# Swendsen's Monte Carlo renormalisation-group equations

A real-space renormalisation step replaces blocks of spins by single spins and turns one set of couplings into another. Critical exponents follow from the derivatives of the new couplings with respect to the old. We derive a linear system that gives these derivatives from covariances of blocked configurations, with no need to know the new couplings. At each **Predict**, write down your answer before reading on.

## Premises

A finite periodic lattice in $d$ dimensions carries spins $s_r=\pm1$, and $s$ denotes a whole configuration. Level $n=0$ is the original lattice, and level $n$ is the lattice after $n$ blockings.

**P1 (weights).** At temperature $\Theta$ the energy $H$ satisfies $-H/k_B\Theta=\sum_jK_j^{(0)}S_j(s)$ up to a constant. Each operator $S_j$ is a sum of spin products and is independent of the couplings $K_j$. Level 0 therefore has a distribution of the form

$$P_n(s)=\frac{1}{Z_n}\exp\Big[\sum_jK_j^{(n)}S_j(s)\Big],\tag{1}$$

where $Z_n$ is the sum of the exponential over all configurations.

**P2 (block rule).** A configuration $s$ produces the block configuration $s'$ with probability $w(s'|s)\ge0$, where $\sum_{s'}w(s'|s)=1$. The rule is independent of the couplings, and every $s'$ can be produced from some $s$. It enlarges the lattice spacing by a factor $b>1$ and passes the translation and point symmetries on to the block lattice.

**P3 (complete basis).** At each level the operators and the constant 1 form a basis of the functions that have these symmetries. Such a basis exists because spin products span all functions on a finite lattice.

## Step 1. The blocked distribution

**Predict.** Configurations drawn from $P_n$ are blocked with $w$. Does their distribution still have the form (1)?

It does. By P2, the sum on the left of the following equation is positive and symmetric, so by P3 its logarithm has a unique expansion in the basis:

$$\sum_s w(s'|s)\exp\Big[\sum_jK_j^{(n)}S_j(s)\Big]=\exp\Big[C+\sum_iK_i^{(n+1)}S_i(s')\Big].\tag{2}$$

This defines the constant $C$ and the renormalised couplings. They are linear combinations of logarithms of positive sums of exponentials, hence differentiable, and we may define the matrix $T$ by

$$T_{ij}=\frac{\partial K_i^{(n+1)}}{\partial K_j^{(n)}}.$$

Summing (2) over $s'$ and using the normalisation of $w$ gives

$$Z_n=e^{C}Z_{n+1}.\tag{3}$$

Dividing (2) by (3) gives

$$\sum_s w(s'|s)P_n(s)=P_{n+1}(s').\tag{4}$$

Blocked configurations are thus samples of the renormalised distribution, whether or not we know its couplings.

From here on, $\langle\cdots\rangle$ is the average over the joint distribution $w(s'|s)P_n(s)$, whose marginals are $P_n$ and $P_{n+1}$. We write $S_j^{(n)}=S_j(s)$, $S_k^{(n+1)}=S_k(s')$ and $\operatorname{cov}(X,Y)=\langle XY\rangle-\langle X\rangle\langle Y\rangle$.

## Step 2. Differentiating a probability

**Predict.** Differentiate (1) with respect to $K_j^{(n)}$. What does the denominator contribute?

The exponential brings down $S_j(s)$. The denominator contributes through

$$\frac{\partial\ln Z_n}{\partial K_j^{(n)}}=\sum_sS_j(s)P_n(s)=\langle S_j^{(n)}\rangle ,$$

so that

$$\frac{\partial P_n(s)}{\partial K_j^{(n)}}=\big[S_j(s)-\langle S_j^{(n)}\rangle\big]P_n(s).\tag{5}$$

The subtracted mean keeps the total probability equal to 1.

## Step 3. One average, two expressions

By (4), the mean of a blocked operator can be written in two ways:

$$\langle S_k^{(n+1)}\rangle=\sum_{s,s'}S_k(s')\,w(s'|s)P_n(s)=\sum_{s'}S_k(s')P_{n+1}(s').\tag{6}$$

**Predict.** Differentiate the first sum with respect to $K_j^{(n)}$ and the second with respect to $K_i^{(n+1)}$. Which levels does each result connect?

In the first sum $S_k$ and $w$ are independent of the couplings, so the derivative acts on $P_n$. Inserting (5),

$$\frac{\partial\langle S_k^{(n+1)}\rangle}{\partial K_j^{(n)}}=\sum_{s,s'}S_k(s')\big[S_j(s)-\langle S_j^{(n)}\rangle\big]w(s'|s)P_n(s)=\operatorname{cov}\big(S_k^{(n+1)},S_j^{(n)}\big)\equiv A_{kj}.\tag{7}$$

This connects a configuration with its own blocked image. In the second sum we use (5) at level $n+1$:

$$\frac{\partial\langle S_k^{(n+1)}\rangle}{\partial K_i^{(n+1)}}=\operatorname{cov}\big(S_k^{(n+1)},S_i^{(n+1)}\big)\equiv B_{ki}.\tag{8}$$

Here both operators are evaluated on the same blocked configuration.

## Step 4. The chain rule

**Predict.** Is the relation between the three matrices $A=BT$ or $A=TB$?

The second sum in (6) depends on the old couplings through the new ones. Hence

$$\frac{\partial\langle S_k^{(n+1)}\rangle}{\partial K_j^{(n)}}=\sum_i\frac{\partial\langle S_k^{(n+1)}\rangle}{\partial K_i^{(n+1)}}\,\frac{\partial K_i^{(n+1)}}{\partial K_j^{(n)}} .$$

Substituting (7) and (8) gives **Swendsen's equations**, $A=BT$:

$$\boxed{\operatorname{cov}\big(S_k^{(n+1)},S_j^{(n)}\big)=\sum_i\operatorname{cov}\big(S_k^{(n+1)},S_i^{(n+1)}\big)\,T_{ij}}\tag{9}$$

They hold under P1–P3 at any finite couplings. The index $i$ runs over the complete basis at level $n+1$, while each column $j$ is a separate linear system.

## Step 5. Solving the equations

**Predict.** Can $B$ be singular?

For a real vector $v$, equation (8) gives

$$\sum_{k,i}v_kB_{ki}v_i=\operatorname{var}\Big(\sum_iv_iS_i^{(n+1)}\Big)\ge0 .$$

Every $s'$ has positive probability, so zero variance would make $\sum_iv_iS_i$ a constant, which by P3 requires $v=0$. Thus $B$ is positive definite and

$$T=B^{-1}A.\tag{10}$$

To obtain $A$ and $B$ by Monte Carlo sampling, generate configurations from $P_0$ with an ergodic Markov chain that obeys detailed balance. Block each one repeatedly and record the operators at every level. By the ergodic theorem, the sample means of the operators and their products converge to the averages in (7) and (8). The chain uses $K^{(0)}$, and no renormalised coupling enters.

**Predict.** Suppose we retain a set $R$ of operators and omit the rest, $O$. Does (10) return the corresponding block of $T$?

Splitting the sum in (9) gives $A_{RR}=B_{RR}T_{RR}+B_{RO}T_{OR}$. The truncated solution is therefore

$$\tilde T=B_{RR}^{-1}A_{RR}=T_{RR}+B_{RR}^{-1}B_{RO}T_{OR}.\tag{11}$$

The extra term vanishes if the omitted operators are uncorrelated with the retained ones, or if the omitted couplings do not respond to the retained ones.

## Step 6. From eigenvalues to exponents

**P4 (fixed point).** The lattices are large enough for the same map of couplings to apply at each level. The couplings of the critical system converge under this map to a fixed point $K^*$. There $T=T^*$ is diagonalisable, with two eigenvalues $\lambda_t,\lambda_h>1$ and the others of modulus below 1. These two belong to operators that are respectively even and odd under $s\to-s$. Blocking preserves the correlation length in physical units, and $C$ per site is analytic. Off criticality, the correlation length, the singular part of $\ln Z$ per site and, on the ordered side, the order parameter have finite, nonzero limits as the deviations from $K^*$ along the eigenvectors with $|\lambda|<1$ go to zero.

**Predict.** If a deviation from $K^*$ grows by $\lambda$ per step, with what power of the length scale does it grow?

To first order, $\delta K=K-K^*$ obeys $\delta K^{(n+1)}=T^*\delta K^{(n)}$. For a left eigenvector $\ell$ with eigenvalue $\lambda$, the combination $u=\sum_j\ell_j\,\delta K_j$ becomes $\lambda u$. After $p$ steps the spacing has grown by $b^p$ and $u$ by $\lambda^p$. Writing $\lambda^p=(b^p)^y$ gives

$$\boxed{y=\frac{\ln\lambda}{\ln b}}\tag{12}$$

The finite, nonzero limits in P4 allow us to set to zero the combinations that shrink under iteration, leaving $u_t$ and $u_h$. Measured in lattice spacings, the correlation length $\xi$ falls by $b$ per step. The number of sites falls by $b^d$, and $C$ per site is analytic, so (3) fixes the scaling of $f$, the singular part of $\ln Z$ per site, up to an analytic term $g_p$:

$$\xi(u_t)=b^p\,\xi(b^{py_t}u_t),\qquad f(u_t,u_h)=b^{-pd}f(b^{py_t}u_t,\,b^{py_h}u_h)+g_p(u_t,u_h),$$

where $\xi$ is taken at $u_h=0$. The order parameter $m$ is proportional to the jump of $\partial f/\partial u_h$ across $u_h=0$. The derivative of the analytic $g_p$ has no jump, so $m(u_t)=b^{p(y_h-d)}m(b^{py_t}u_t)$.

Choose $p$ so that $b^{py_t}|u_t|$ reaches a fixed small value, which makes $b^p\propto|u_t|^{-1/y_t}$. Then $\xi\propto|u_t|^{-\nu}$ and, on the ordered side, $m\propto|u_t|^{\beta}$, with

$$\nu=\frac1{y_t},\qquad\beta=\frac{d-y_h}{y_t}.\tag{13}$$

Under P4, the matrix (10) of a critical system tends to $T^*$ as $n$ grows, so the covariances determine these exponents.

## Illustration: a lattice gas for hydrogen on Fe(110)

### The model

Iron is body-centred cubic (as listed by Sha, 2006). With cube edge $a$, its (110) plane is the centred rectangular net spanned by $e_1=\tfrac a2(1,-1,1)$ and $e_2=\tfrac a2(-1,1,1)$. Each point has four nearest neighbours, at $\pm e_1$ and $\pm e_2$.

Assume one hydrogen site per point, with occupation $c_r=0$ or $1$, and an assumed nearest-neighbour repulsion $\varphi$ of 40 meV. All numbers below belong to this model. With chemical potential $\mu$,

$$H=\varphi\sum_{\langle rr'\rangle}c_rc_{r'}-\mu\sum_rc_r ,$$

where each neighbouring pair is counted once.

**Predict.** Put $c_r=(1+\epsilon_rs_r)/2$, with $\epsilon_r=(-1)^{r_1+r_2}$ at $r=r_1e_1+r_2e_2$. Which $\mu$ removes the term linear in the spins?

Neighbours have opposite $\epsilon$, and each site belongs to four bonds, so

$$H=-\frac\varphi4\sum_{\langle rr'\rangle}s_rs_{r'}+\Big(\varphi-\frac\mu2\Big)\sum_r\epsilon_rs_r+\text{constant}.$$

We take $\mu=2\varphi$. The model is then an Ising ferromagnet with the bond network of the square lattice and $K_1^{(0)}=\varphi/4k_B\Theta$. The mean spin is the difference between the coverages of the two sublattices. Onsager's critical condition, $\sinh2K_1^{(0)}=1$, gives $K_1^{(0)}=0.4407$ and a critical temperature of 263 K. We work there, with the other couplings zero.

### Blocks and operators

Take a periodic $4\times4$ lattice and $2\times2$ blocks, so that $b=d=2$. Each block spin follows the majority in its block, and a tie gives either sign with probability $1/2$.

Call the spins at $r$, $r+e_1$, $r+e_1+e_2$ and $r+e_2$ respectively $s_1,s_2,s_3,s_4$. On both lattices use the even operators

$$S_1=\sum_r(s_1s_2+s_1s_4),\qquad S_2=\sum_r(s_1s_3+s_2s_4),\qquad S_3=\sum_rs_1s_2s_3s_4$$

and the odd operators

$$S_4=\sum_rs_1,\qquad S_5=\sum_rs_1s_2s_3s_4\,(s_1+s_2+s_3+s_4).$$

We evaluate the averages by summing over all $2^{16}$ configurations and all block outcomes, which is the limit of an infinitely long Monte Carlo run. The blocked configurations fall into these groups:

| Block spins | Number | $S_1$ | $S_2$ | $S_3$ | $S_4$ | $S_5$ | Total probability |
|---|---|---|---|---|---|---|---|
| I: all equal | 2 | 8 | 8 | 4 | ±4 | ±16 | 0.8601 |
| II: one differs | 8 | 0 | 0 | −4 | ±2 | ∓8 | 0.1075 |
| III: stripes | 4 | 0 | −8 | 4 | 0 | 0 | 0.02905 |
| IV: chequerboard | 2 | −8 | 8 | 4 | 0 | 0 | 0.003366 |

Counting the two signs in I and II separately gives six symmetry classes. The five operators and the constant are independent on them, so P3 holds on the block lattice.

**Predict.** What is the covariance of an even operator with an odd one?

It is zero, because reversing all spins and block spins preserves the joint distribution and changes the sign of the product. The system (9) therefore separates into an even and an odd part.

### The matrices

For $S_1,S_2,S_3$, equations (7), (8) and (10) give

$$A=\begin{pmatrix}15.146&21.063&7.728\\ 17.775&25.254&8.789\\ 10.453&14.188&5.733\end{pmatrix},\qquad B=\begin{pmatrix}8.288&9.081&5.895\\ 9.081&12.562&5.742\\ 5.895&5.742&6.141\end{pmatrix},$$

$$T_{\rm even}=\begin{pmatrix}1.3305&1.7418&0.6103\\ 0.4522&0.8023&0.1738\\ 0.0021&-0.1117&0.1853\end{pmatrix}.$$

The same steps for $S_4,S_5$ give

$$T_{\rm odd}=\begin{pmatrix}3.7945&10.3933\\ -0.0374&0.5579\end{pmatrix}.$$

**Predict.** Which two probabilities in the table determine $K_1^{(1)}$ and so allow a direct check of $T_{11}$?

Groups I and IV have equal size and equal $S_2$ and $S_3$, and the odd couplings vanish by symmetry. Their values of $S_1$ differ by 16, so (1) gives

$$K_1^{(1)}=\frac1{16}\ln\frac{p_{\rm I}}{p_{\rm IV}}=0.3465.$$

Recomputing this at neighbouring values of $K_1^{(0)}$ gives a slope of 1.3305, in agreement with the entry $T_{11}$ obtained from covariances. Retaining $S_1$ alone gives instead $\tilde T=A_{11}/B_{11}=1.8275$. The difference, 0.4970, is the extra term in (11).

How well does each covariance estimate follow the renormalised coupling itself? The plot shows $K_1^{(1)}$, summed exactly on the $4\times4$ lattice, against the shift $\delta K_1^{(0)}$ from the critical value 0.4407, with the other level-0 couplings held at zero and with straight lines of slopes $T_{11}$ and $\tilde T$ drawn through the point of zero shift. The line from the complete even basis, of slope 1.3305, is tangent to the curve, whereas the line from $S_1$ alone, of slope 1.8275, is too steep and cuts across it.

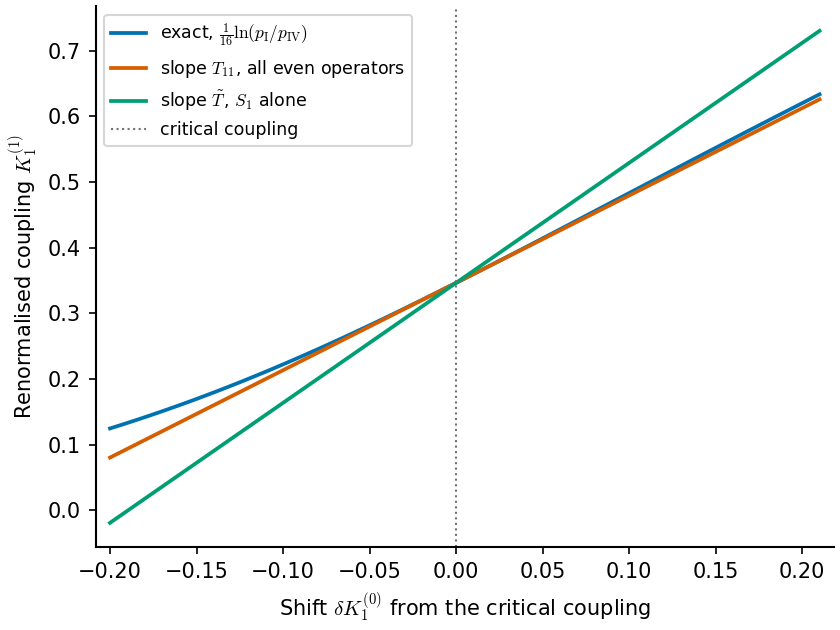

### The exponents

Since $K_1^{(1)}\ne K_1^{(0)}$, the starting point is not a fixed point. We take this single step, on this lattice and with these columns of $T$, as an estimate of $T^*$ in place of the limit in P4. Equation (12) then gives:

| Operators retained | Largest eigenvalue | Exponent |
|---|---|---|
| $S_1$ | 1.828 | $y_t=0.870$ |
| $S_1,S_2$ | 1.976 | $y_t=0.983$ |
| $S_1,S_2,S_3$ | 1.980 | $y_t=0.985$ |
| $S_4$ | 3.654 | $y_h=1.869$ |
| $S_4,S_5$ | 3.670 | $y_h=1.876$ |

With all five operators, (13) gives $\nu=1.015$ for the correlation length of the model hydrogen layer and $\beta=0.126$ for the difference between its sublattice coverages. The solutions of Onsager and Yang for the same model on an infinite lattice give $\nu=1$ and $\beta=1/8$, so the single-step estimates differ from them by 0.015 and 0.0012 respectively.